The grounded guard ring behind the body-node output conductance

A drain voltage drives current through the drain-body junction capacitance into the body of a transistor. The body voltage that results adds a real part to the output admittance. The derivation takes the guard ring around the device as an ac ground. This section replaces that ground by a connection with inductance L and finds the change in the added conductance.

Model and conventions

The device is an n-channel bulk transistor in linear small-signal operation. Phasors vary as exp(jωt), with ω = 2πf, and the drain current is positive into the drain. Gate and source are at ac ground. The body is one node with voltage vb, and four positive quantities describe it:

Cd, the drain-body capacitance;
Ct, the total capacitance at the body node, which includes Cd and whose other parts end on ac ground;
Rb, the resistance from the body node to the guard ring;
gmb, the body transconductance, which sends a current gmb·vb from drain to source and is taken as independent of frequency.

The added admittance Y counts the current through Cd and the current gmb·vb, divided by the drain voltage vd. Its real part is G.

Where the assumption enters

Let Z be the impedance from the body node to ground. Current balance at the body node reads

vb(1/Z + jωCt) = jωCd·vd,

so that

vb = jωCd·Z·vd/(1 + jωCt·Z).

The drain current is jωCd(vd − vb) + gmb·vb, which gives

Y = jωCd + jωCd(gmb − jωCd)Z/(1 + jωCt·Z).   (1)

Up to this point nothing has been said about the ring. The assumption enters when Z is set equal to Rb: the ring then has no ac voltage of its own. With x = ωRb·Ct, the real part of (1) becomes

G₀ = ω²Cd·Rb(Cd + gmb·Rb·Ct)/(1 + x²).   (2)

The first term in the bracket is loss in Rb and its effect on the current through Cd. The second comes from the part of vb that is in phase with vd and acts through gmb.

The ring with an inductive connection

Now let the ring reach ground through an inductance L that carries the body current alone and has no magnetic coupling to the other leads. Then Z = Rb + jωL. Define κ = ω²L·Ct. The denominator in (1) becomes

1 + jωCt·Z = (1 − κ) + jx,

and the real part of Y is

G = ωCd·Re{(ωCd + j·gmb)(Rb + jωL)[(1 − κ) − jx]}/[(1 − κ)² + x²].

The first two factors multiply to

ω(Cd·Rb − gmb·L) + j(gmb·Rb + ω²Cd·L).

The real part of the whole product is therefore

ω(1 − κ)(Cd·Rb − gmb·L) + x(gmb·Rb + ω²Cd·L).

The terms −κωCd·Rb and xω²Cd·L cancel, since both have the magnitude ω³Cd·Ct·Rb·L. What remains is

G = ω²Cd[Rb(Cd + gmb·Rb·Ct) − gmb·L(1 − κ)]/[(1 − κ)² + x²].   (3)

For L = 0 this returns (2).

The first correction

Expand (3) to first order in L. In the numerator, κ multiplies L and drops out. The denominator becomes 1 + x² − 2κ. Division by G₀ gives the relative correction

δ = (G − G₀)/G₀ = 2κ/(1 + x²) − λ,   (4)

with

λ = gmb·L/[Rb(Cd + gmb·Rb·Ct)].

The two terms have opposite signs. The positive one comes from the denominator of (3), where the inductance cancels part of the capacitive term at the body node. The negative one comes from the phase of the body voltage. To second order in ω,

vb/vd = jωCd·Rb + ω²Cd(Rb²·Ct − L).

The inductance lowers the in-phase part of vb, and with it the in-phase current that gmb draws from the drain.

As ω → 0, κ vanishes and δ tends to −λ. Lowering the frequency thus reduces G₀ and its correction in the same proportion, and the relative correction does not disappear. In this limit (3) gives

G/ω² → Cd[Rb(Cd + gmb·Rb·Ct) − gmb·L],

which is negative when λ > 1. The body path then delivers signal power to the drain port, supplied through the controlled source gmb.

The positive term in (4) grows with frequency, because κ/(1 + x²) = ω²L·Ct/(1 + ω²Rb²·Ct²) increases with ω. Setting δ = 0 gives the angular frequency at which the two terms balance:

ω₀² = gmb/[Rb·Ct(2Cd + gmb·Rb·Ct)].   (5)

L has dropped out. To first order, the inductance lowers the added conductance below ω₀ and raises it above.

Size for a close guard ring

Take a model of a 65 nm bulk transistor with a close guard ring. The assumed parameters are Cd = 20 fF, Ct = 60 fF, Rb = 100 Ω, gmb = 5 mS and L = 50 pH. The results below belong to this model.

The low-frequency limit of the correction is −λ = −5.0 %. The balance frequency from (5) is ω₀/2π = 17.4 GHz. At 10 GHz the grounded-ring result (2) is G₀ = 0.346 mS. There the positive term in (4) is 2.1 %, and the sum is δ = −2.9 %, or a change of −0.010 mS.

The following table compares δ from (4) with the relative change from (3), which keeps all orders in L.

f (GHz) | G₀ (mS) | δ from (4) (%) | change from (3) (%)
5 | 0.0953 | -4.4 | -4.4
10 | 0.346 | -2.9 | -2.9
20 | 1.01 | 1.0 | 1.2
40 | 1.93 | 6.6 | 7.2

At these four frequencies the first correction and the full change have the same sign and differ by less than one percentage point.

Frequency is varied up to 40 GHz in the figure, which shows the relative change in G from (4) and from (3) at fixed Cd = 20 fF, Ct = 60 fF, Rb = 100 Ω, gmb = 5 mS and L = 50 pH. Both curves rise from negative to positive values, and the first-order curve crosses zero at ω₀/2π = 17.4 GHz. Towards the upper end of the range the full change lies visibly above the first-order correction.

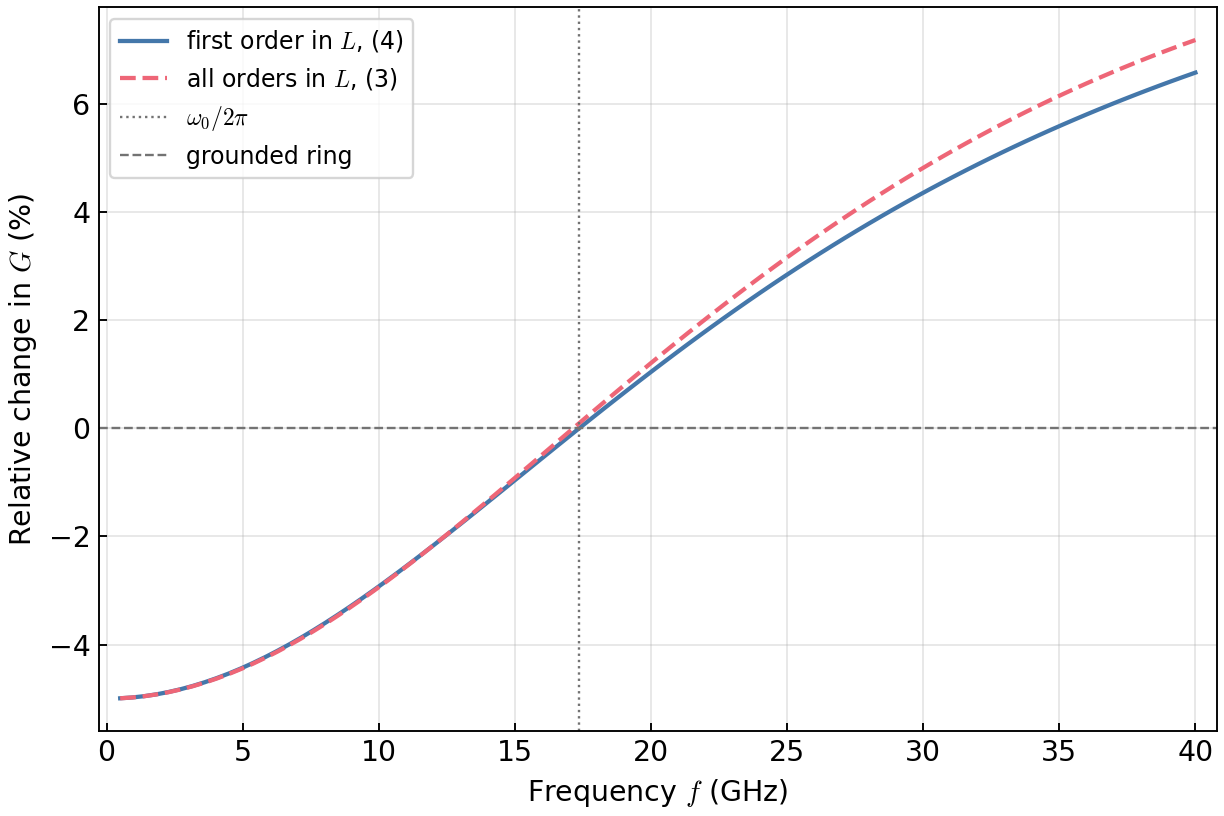

What a closer ring does

Suppose the ring is moved closer so that Rb falls to half its value, while L and the other parameters stay fixed. At 10 GHz, G₀ drops from 0.346 mS to 0.133 mS. The denominator of λ contains Rb and Rb², so λ rises, here to 14.3 %. The correction from (4) becomes −12.0 %, against −2.9 % before. Halving the resistance reduces the added conductance and makes the result more sensitive, in relative terms, to the inductance of the ring connection.

The assumption of a grounded ring can therefore be checked with two numbers. Both λ and 2κ/(1 + x²) must be small compared with one for (2) to hold with a small relative error, apart from frequencies near ω₀, where the two first-order terms cancel. A small Rb alone does not secure this, because λ increases as Rb decreases at fixed L.